\section*{Chevron test: a wrong bond energy from the peak load, and its repair}

The attempt below is \textbf{wrong}: it assumes that the load peaks when the crack reaches the chevron base.

\subsection*{Specimen and model}

We treat an anodically bonded silicon--glass chip as two Euler--Bernoulli cantilevers of full width $B$ and thickness $d$, clamped at the crack front and pulled apart by opposite loads $P$. The crack length $a$ is measured from the load line. Between the chevron tip $a_0$ and base $a_1$ the bond width is $b=B(a-a_0)/(a_1-a_0)$; beyond the base it is $B$. We assume linear elasticity, uniaxial bending stress, no residual stress, quasi-static growth under controlled opening, and a constant bond energy $G_c$ per unit area.

An arm of modulus $E_i$ deflects by $4a^3P/(E_iBd^3)$, so the compliance (opening per load) is
\begin{equation}
C=\frac{8a^3}{EBd^3},\qquad \frac1E=\frac12\left(\frac1{E_{\rm Si}}+\frac1{E_{\rm g}}\right).
\end{equation}
The Irwin--Kies relation gives the energy release rate for $a_0<a\le a_1$:
\begin{equation}\label{eq:G}
G=\frac{P^2}{2b}\frac{dC}{da}=\frac{12P^2(a_1-a_0)}{EB^2d^3}\,\frac{a^2}{a-a_0}.
\end{equation}

Take $B=10$ mm, $d=0.5$ mm, $a_0=2$ mm, $a_1=12$ mm and a made-up peak reading $P_{\max}=2$ N. For a silicon arm along $[110]$,
\begin{equation}
\frac1{E_{\rm Si}}=\frac{c_{11}}{2(c_{11}-c_{12})(c_{11}+2c_{12})}+\frac1{4c_{44}}.
\end{equation}
The compiled stiffnesses $c_{11}=165.64$, $c_{12}=63.94$ and $c_{44}=79.51$ GPa (Oses 2018) give $E_{\rm Si}=169$ GPa. With an assumed glass modulus $E_{\rm g}=60$ GPa, $E=88.6$ GPa; the energies below are this model's.

\subsection*{The wrong attempt}

``The bond is widest at the base, so it carries the most load there.'' The crack length at the peak would then be
\begin{equation}\label{eq:slip}
a_*=a_1\qquad\mbox{(wrong here)},
\end{equation}
and Eq.~(\ref{eq:G}) would give
\begin{equation}\label{eq:wrong}
G_{\rm wrong}=\frac{12P_{\max}^2a_1^2}{EB^2d^3}=6.24\ \mathrm{J/m^2}.
\end{equation}

\subsection*{The symptom}

Setting $G=G_c$ in Eq.~(\ref{eq:G}) gives the load that advances the crack:
\begin{equation}\label{eq:P}
P^2(a)=\frac{G_cEB^2d^3}{12(a_1-a_0)}\,\frac{a-a_0}{a^2}.
\end{equation}
With $G_{\rm wrong}$ in place of $G_c$, passing $a=4.0$ mm takes 2.68 N. The crack must pass this point to reach the base, yet the largest load read was 2 N. The answer contradicts its own input.

\subsection*{The faulty line}

The fault is Eq.~(\ref{eq:slip}). The widening bond raises $P^2$ in proportion to $a-a_0$, but the lengthening lever arm lowers it as $1/a^2$. The attempt ignored the second factor when locating the peak.

\subsection*{The mended derivation}

The opening $CP\propto a^2\sqrt{a-a_0}$ increases with $a$, so the crack advances stably through the chevron and the load follows Eq.~(\ref{eq:P}). The derivative
\begin{equation}
\frac{d}{da}\,\frac{a-a_0}{a^2}=\frac{2a_0-a}{a^3}
\end{equation}
changes from positive to negative at $2a_0$. Beyond the base, $b=B$ makes $P\propto1/a$, which keeps falling. For $a_1>2a_0$ the peak therefore lies at $a_*=2a_0$, and
\begin{equation}\label{eq:right}
G_c=\frac{48P_{\max}^2\,a_0(a_1-a_0)}{EB^2d^3}=3.47\ \mathrm{J/m^2}.
\end{equation}
When the crack reaches the base, the load has already dropped to 1.49 N.

Both load curves in the figure peak at $2a_0=4.0$ mm, well before the base at $a_1=12$ mm; they show $P(a)$ for our chip with $G_c$ and with $G_{\rm wrong}$, from Eq.~(\ref{eq:P}) in the chevron and $P\propto1/a$ beyond it. The mended curve just touches the reading $P_{\max}=2$ N at its maximum, whereas the wrong one climbs to 2.68 N and comes back to the reading only at the base.

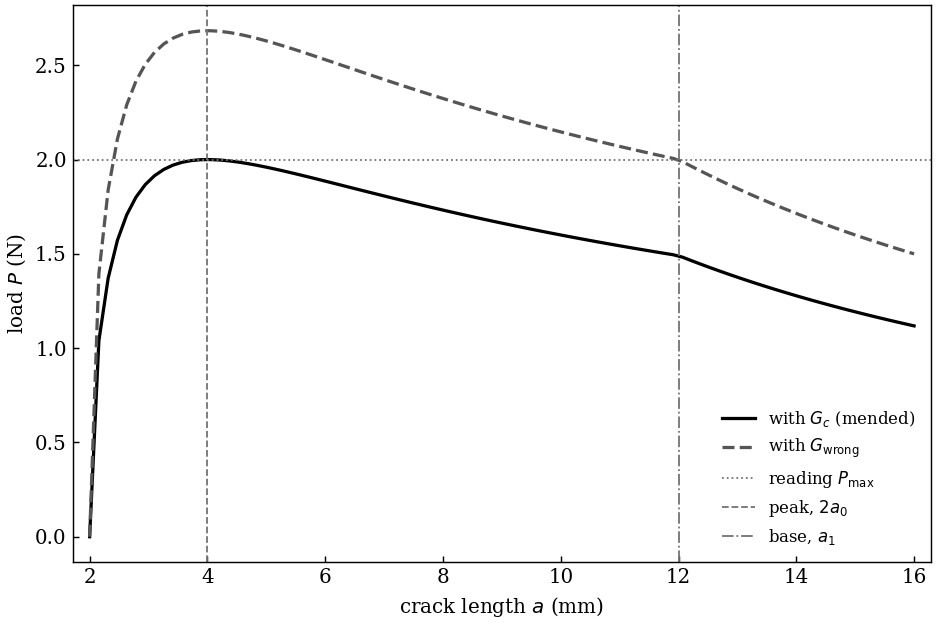

\subsection*{Size of the error}

Dividing Eq.~(\ref{eq:wrong}) by Eq.~(\ref{eq:right}),
\begin{equation}
\frac{G_{\rm wrong}}{G_c}=\frac{a_1^2}{4a_0(a_1-a_0)}=1+\frac{(a_1-2a_0)^2}{4a_0(a_1-a_0)}.
\end{equation}
For $a_1>2a_0$ the slip thus overestimates the bond energy by a factor independent of the moduli. For our chip the factor is 1.80, an excess of 80\,\%. For a short chevron, $a_0<a_1\le2a_0$, the load rises all the way to the base and Eq.~(\ref{eq:wrong}) does give $G_c$.